\section*{Refraction shift of grazing-incidence diffraction lines}

\textbf{Lecturer:} A polycrystalline film has a flat surface and a refractive index $n=1-\delta$ with $0<\delta\ll 1$. Absorption is set to zero, so $n$ is real. An X-ray beam of vacuum wavelength $\lambda$ arrives at a fixed small angle $\alpha$, and a detector scans the diffracted beam. The claim is that each line with steep exit lies above its Bragg value by
\begin{equation}
\Delta(2\theta)=\alpha-\sqrt{\alpha^2-2\delta}
\label{eq:claim}
\end{equation}
to leading order in the small angle.

\textbf{Student:} Which angles are these? In optics I measure from the surface normal.

\textbf{Lecturer:} Here $\alpha$ (incidence) and $\beta$ (exit) are measured from the surface, in vacuum. Primes mark the same angles inside the film. Both beams lie in one plane with the surface normal. The detector angle $2\theta$ is counted from the direction of the incident beam, so
\begin{equation}
2\theta=\alpha+\beta .
\label{eq:det}
\end{equation}
The Bragg value $2\theta_B$ is defined with the vacuum wavelength and the plane spacing $d$, by $2d\sin\theta_B=\lambda$. Formulas use radians; degrees are marked. Scattering is kinematic: each detected ray is scattered once.

\section*{Problem 1: The beam enters}

\textbf{Lecturer:} Find the internal angle $\alpha'$ for small $\alpha$, and the smallest $\alpha$ for which a beam propagates into the film.

\textbf{Solution.}

\textbf{Student:} The wavevector component along the surface is the same on both sides. Its length is $k=2\pi/\lambda$ in vacuum and $nk$ in the film, so
\begin{equation}
\cos\alpha=(1-\delta)\cos\alpha' .
\label{eq:snell}
\end{equation}
But $\delta$ is tiny. Why not set $\alpha'=\alpha$ and be done?

\textbf{Lecturer:} Solve for the sine before you decide:
\begin{equation}
\sin^2\alpha'=1-\frac{\cos^2\alpha}{(1-\delta)^2}
=\frac{\sin^2\alpha-2\delta+\delta^2}{(1-\delta)^2}.
\label{eq:sin}
\end{equation}
The competitor of $2\delta$ is $\sin^2\alpha$, which is itself small. Let $\alpha$ and $\sqrt{\delta}$ be of the same order. The terms of second order in that small quantity then give
\begin{equation}
\alpha'=\sqrt{\alpha^2-2\delta}.
\label{eq:inside}
\end{equation}

\textbf{Student:} So the beam inside runs closer to the surface than the beam outside. And if $\alpha^2<2\delta$?

\textbf{Lecturer:} Then the square root is imaginary, and so is the normal component of the wavevector. The field decays with depth instead of propagating. The border is the critical angle
\begin{equation}
\alpha_c=\sqrt{2\delta},
\label{eq:crit}
\end{equation}
where $\alpha'=0$. From here on we take $\alpha\ge\alpha_c$.

\section*{Problem 2: Bragg's law inside the film}

\textbf{Lecturer:} Find the angle $2\theta'$ between the incident and diffracted beams inside the film, to first order in $\delta$. Also find which grains reflect.

\textbf{Solution.}

\textbf{Student:} The planes have spacing $d$, so I would write $2\theta'=2\theta_B$.

\textbf{Lecturer:} The planes see the wavelength in the film. The frequency is unchanged, and the wavevector has length $nk$, so the wavelength is $\lambda/n$. Bragg's law reads
\begin{equation}
\sin\theta'=\frac{\lambda}{2d(1-\delta)}=\frac{\sin\theta_B}{1-\delta}.
\label{eq:bragg}
\end{equation}
Write $\theta'=\theta_B+\epsilon$ and expand both sides to first order:
\begin{equation}
\sin\theta_B+\epsilon\cos\theta_B=\sin\theta_B+\delta\sin\theta_B .
\end{equation}
Hence $\epsilon=\delta\tan\theta_B$ and
\begin{equation}
2\theta'=2\theta_B+2\delta\tan\theta_B .
\label{eq:wave}
\end{equation}

\textbf{Student:} With the incidence angle fixed, a given set of planes makes a fixed angle with the beam. How can it satisfy this condition?

\textbf{Lecturer:} In a single crystal it would have to be turned. In a polycrystal the condition selects grains. The incident ray points down by $\alpha'$, and the diffracted ray points up by $\beta'$, with
\begin{equation}
\alpha'+\beta'=2\theta'.
\label{eq:sum}
\end{equation}
The normal of the reflecting planes lies along the difference of the two wavevectors. These have equal length, so its tilt from the surface normal is
\begin{equation}
\psi=\frac{\beta'-\alpha'}{2}=\theta'-\alpha'.
\label{eq:tilt}
\end{equation}
We assume that the texture supplies grains with this tilt.

\textbf{Student:} Then a strong texture could move the line by changing how many grains have that tilt?

\textbf{Lecturer:} Within our premises it changes the intensity. With a collimated, monochromatic beam, equations \eqref{eq:bragg} and \eqref{eq:sum} fix the angle, and the number of grains does not enter them.

\section*{Problem 3: The beam leaves}

\textbf{Lecturer:} Find the refraction at exit, add all contributions to the measured angle, and identify the leading one for steep exit.

\textbf{Solution.}

\textbf{Student:} Here is my main objection. Light that crosses a plate with parallel faces leaves in its original direction. Shouldn't the exit undo what the entrance did?

\textbf{Lecturer:} In the plate, the ray meets both faces at the same internal angle. Here it has been turned by diffraction in between. Apply the conservation of the surface component once more:
\begin{equation}
\cos\beta=(1-\delta)\cos\beta' .
\label{eq:exit}
\end{equation}
Is $\beta$ larger or smaller than $\beta'$ when $\beta'<\pi/2$?

\textbf{Student:} The cosine is smaller outside, so $\beta>\beta'$. With $\beta=\beta'+\gamma$, the first-order terms are $-\gamma\sin\beta'=-\delta\cos\beta'$. That gives
\begin{equation}
\beta=\beta'+\delta\cot\beta' .
\label{eq:exitshift}
\end{equation}
So the exit does not cancel the entrance. It adds to it!

\textbf{Lecturer:} For $\beta'<\pi/2$, yes. Now combine \eqref{eq:det}, \eqref{eq:sum}, \eqref{eq:wave} and \eqref{eq:exitshift}:
\begin{align}
2\theta-2\theta_B&=\alpha+\beta'+\delta\cot\beta'-2\theta_B\nonumber\\
&=(\alpha-\alpha')+2\delta\tan\theta_B+\delta\cot\beta' .
\label{eq:total}
\end{align}

\textbf{Student:} There are three terms, while your claim has one. What entitles you to drop two?

\textbf{Lecturer:} Their order. Steep exit means that $\beta'$ keeps a fixed distance from $0$ and $\pi$ as $\delta$ shrinks. We also keep $\theta_B$ away from $\pi/2$. The tangent and cotangent are then bounded, and the last two terms are of order $\delta$. For $\alpha$ of order $\sqrt{\delta}$, the first term is of order $\sqrt{\delta}$. The ratio of the dropped terms to the kept one therefore tends to zero with $\sqrt{\delta}$. What remains is
\begin{equation}
\Delta(2\theta)=\alpha-\alpha'=\alpha-\sqrt{\alpha^2-2\delta}.
\label{eq:result}
\end{equation}

\textbf{Student:} If I need the next order, do I have to start again?

\textbf{Lecturer:} No. At zeroth order $\beta'=2\theta_B$, so the correction of order $\delta$ is
\begin{equation}
C=\delta\left(2\tan\theta_B+\cot 2\theta_B\right).
\label{eq:corr}
\end{equation}
We shall use it to check the numbers.

\section*{Problem 4: The two ends of the formula}

\textbf{Lecturer:} Find the shift at the critical angle and for $\alpha_c\ll\alpha\ll 1$. Decide where it is largest, and bound it between two simple expressions.

\textbf{Solution.}

\textbf{Student:} At $\alpha=\alpha_c$ the root vanishes, so $\Delta(2\theta)=\sqrt{2\delta}$. For large $\alpha$ the root tends to $\alpha$, so the shift is zero.

\textbf{Lecturer:} Its limit is zero, but we want to know how it gets there. Multiply and divide by the sum of $\alpha$ and the root:
\begin{equation}
\Delta(2\theta)=\frac{2\delta}{\alpha+\sqrt{\alpha^2-2\delta}} .
\label{eq:rational}
\end{equation}
For $\alpha\gg\alpha_c$ the denominator tends to $2\alpha$, and
\begin{equation}
\Delta(2\theta)\to\frac{\delta}{\alpha}.
\label{eq:large}
\end{equation}
The expansion in $\delta$ gives the next term:
\begin{equation}
\Delta(2\theta)=\frac{\delta}{\alpha}+\frac{\delta^2}{2\alpha^3}+\dots
\label{eq:series}
\end{equation}

\textbf{Student:} You also demand $\alpha\ll1$. Where does that enter, if $\alpha$ is already large?

\textbf{Lecturer:} Through the terms we dropped. In this range the kept term is $\delta/\alpha$ and the correction is $C$. Their ratio is $C\alpha/\delta=\alpha\,(2\tan\theta_B+\cot2\theta_B)$, which is small when $\alpha$ is small and the bracket is bounded. ``Large'' compares $\alpha$ with $\alpha_c$.

\textbf{Student:} And the bounds follow from the denominator. The root lies between $0$ and $\alpha$, so
\begin{equation}
\frac{\delta}{\alpha}<\Delta(2\theta)\le\frac{2\delta}{\alpha},
\label{eq:bounds}
\end{equation}
with equality on the right at the critical angle. The simple law $\delta/\alpha$ is therefore too low by at most a factor of two.

\textbf{Lecturer:} For the maximum, differentiate:
\begin{equation}
\frac{d\,\Delta(2\theta)}{d\alpha}=1-\frac{\alpha}{\sqrt{\alpha^2-2\delta}}<0 .
\label{eq:slope}
\end{equation}
The shift falls as $\alpha$ grows, so its largest value is $\sqrt{2\delta}$, at $\alpha_c$. The slope diverges there, which makes the shift sensitive to the alignment of the sample.

\section*{Problem 5: A tungsten film at grazing incidence}

\textbf{Lecturer:} A tungsten film is measured with Cu K$\alpha$ radiation at $\alpha=0.6^\circ$. For the model film we assume $\delta$ equal to 45 parts per million, zero absorption, and a line with an assumed Bragg value $2\theta_B=40^\circ$. Find the shift, check it without expansions, and find the effect of an error of $0.01^\circ$ in $\alpha$.

\textbf{Solution.}

\textbf{Student:} The critical angle is $\sqrt{2\delta}=0.544^\circ$, so the beam does enter. Inside it runs at $\alpha'=0.254^\circ$. The shift is
\begin{equation}
\Delta(2\theta)=0.6^\circ-0.254^\circ=0.346^\circ .
\end{equation}
That is more than half of the incidence angle. I suspect the expansions.

\textbf{Lecturer:} Then avoid them. Measure wavevectors in units of $k$. Inside the film, the incident one has components $(\cos\alpha,\,-\sqrt{n^2-\cos^2\alpha})$, along the surface and along its outward normal. The diffracted one has $(\cos\beta,\,+\sqrt{n^2-\cos^2\beta})$. Their difference must have the length $2\pi/d$, which is $2\sin\theta_B$ in these units:
\begin{equation}
(\cos\beta-\cos\alpha)^2+\left(\sqrt{n^2-\cos^2\alpha}+\sqrt{n^2-\cos^2\beta}\right)^2=4\sin^2\theta_B .
\label{eq:wavevector}
\end{equation}
This contains both refractions and the changed wavelength. Solve it numerically for $\beta$ and form $\alpha+\beta-2\theta_B$.

\textbf{Student:} I get $0.3509^\circ$, against $0.3459^\circ$ from the leading formula. The difference is below 2 percent of the shift. Is it the correction $C$?

\textbf{Lecturer:} Equation \eqref{eq:corr} gives $C=0.0049^\circ$. Added to the leading term, it yields $0.3509^\circ$, which agrees with the numerical solution to one part in a thousand.

\textbf{Student:} Could I have used $\delta/\alpha$?

\textbf{Lecturer:} Compare the two at larger incidence angles, for the same assumed $\delta$:
\begin{center}
\begin{tabular}{ccc}
$\alpha$ (degrees) & $\Delta(2\theta)$ (degrees) & $\delta/\alpha$ (degrees)\\
\hline
0.6 & 0.346 & 0.246\\
1.2 & 0.130 & 0.123\\
2.4 & 0.0624 & 0.0616
\end{tabular}
\end{center}
In the first row the simple law is too low by 29 percent, and in the last row by 1.3 percent.

The shift $\alpha-\sqrt{\alpha^2-2\delta}$ lies above the simple law $\delta/\alpha$ at every incidence angle plotted, and the gap closes as $\alpha$ grows. Both curves hold $\delta$ at 45 parts per million and start just above the critical angle of $0.544^\circ$, where the shift falls much more steeply than the simple law.

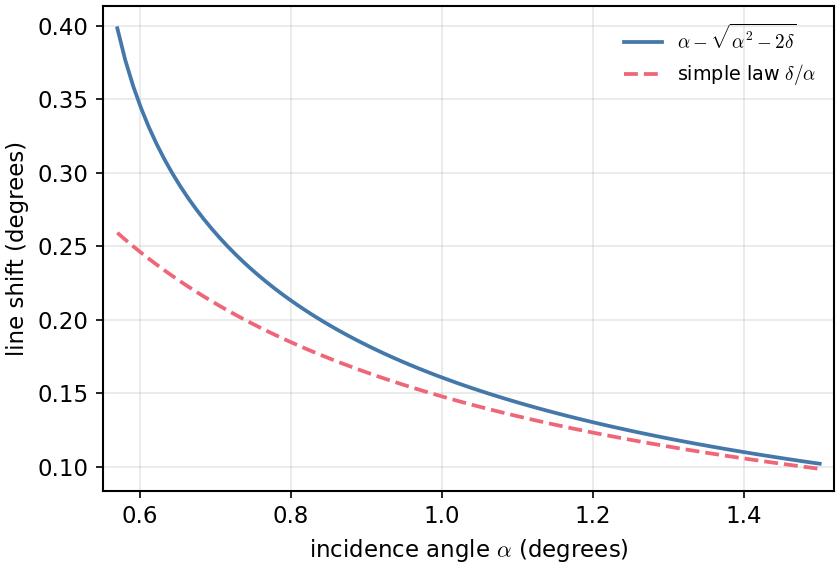

\textbf{Student:} For the alignment error I use \eqref{eq:slope}. The slope is $-1.36$, so raising $\alpha$ by $0.01^\circ$ lowers the shift by $0.014^\circ$ to first order. The line moves by more than the error itself!

\textbf{Lecturer:} Yes, because here the slope has a magnitude above one. By \eqref{eq:slope} this happens when $\alpha>2\alpha'$, that is, for $\alpha<2\alpha_c/\sqrt3$.

\section*{Problem 6: Refraction or strain?}

\textbf{Lecturer:} On the same film at $\alpha=0.6^\circ$, two lines are read above their strain-free Bragg values. The line at $2\theta_B=40^\circ$ is high by $D_1=0.36^\circ$. A second line, at an assumed $2\theta_B=100^\circ$, is high by $D_2=0.40^\circ$. These readings are made up for the exercise. Every grain is assumed to have the same strain $e$ in all directions. Find $e$, the pressure that would cause it, and $\delta$.

\textbf{Solution.}

\textbf{Student:} A higher angle means a smaller spacing. I would take the first line and compute
\begin{equation}
e=\frac{\sin\theta_B}{\sin(\theta_B+D_1/2)}-1 .
\label{eq:naive}
\end{equation}
That is a contraction of 0.855 percent.

\textbf{Lecturer:} Turn it into a pressure. In a cubic crystal with equal normal strains $e$ and no shear, each normal stress is $C_{11}e+C_{12}e+C_{12}e$, so linear elasticity gives
\begin{equation}
p=-(C_{11}+2C_{12})\,e .
\label{eq:pressure}
\end{equation}
This does not depend on the orientation of the grain. For tungsten, the compiled room-temperature values listed by Blaschke are $C_{11}=522.39$~GPa and $C_{12}=204.37$~GPa.

\textbf{Student:} My contraction needs 7.96~GPa. The second line, treated in the same way, gives a contraction of 0.291 percent and 2.71~GPa. One film cannot have two pressures under your assumption.

\textbf{Lecturer:} So strain alone contradicts the readings. Differentiate $2d\sin\theta=\lambda$ at fixed $\lambda$: a strain $e$ moves the line by $-2e\tan\theta_B$. The refraction shift \eqref{eq:result} does not contain $\theta_B$. To first order in the strain the two add, and with $s=\Delta(2\theta)$ and $t_i=\tan\theta_{B,i}$
\begin{equation}
D_i=s-2e\,t_i ,\qquad i=1,2 .
\label{eq:two}
\end{equation}

\textbf{Student:} Two equations, two unknowns. Subtracting them removes $s$, and weighting them with the other tangent removes $e$:
\begin{equation}
e=-\frac{D_2-D_1}{2(t_2-t_1)},\qquad
s=\frac{D_1t_2-D_2t_1}{t_2-t_1}.
\label{eq:solve}
\end{equation}
The numbers are a contraction of 0.042 percent and $s=0.342^\circ$. The pressure drops to 0.39~GPa. Most of what I called strain in the first line was refraction.

\textbf{Lecturer:} Now invert the shift formula. From $\alpha-s=\sqrt{\alpha^2-2\delta}$, squaring gives
\begin{equation}
\delta=\frac{s(2\alpha-s)}{2},\qquad 0<s\le\alpha .
\label{eq:invert}
\end{equation}

\textbf{Student:} That is 44.7 parts per million, within 2 percent of the value assumed in Problem 5. So the readings fit a slightly compressed film with nearly the index we started from.

\textbf{Lecturer:} They do, within the model. The separation works because the two effects depend differently on the Bragg angle: to leading order, refraction at fixed incidence moves both lines by the same $\alpha-\sqrt{\alpha^2-2\delta}$, while uniform strain moves them in proportion to $\tan\theta_B$.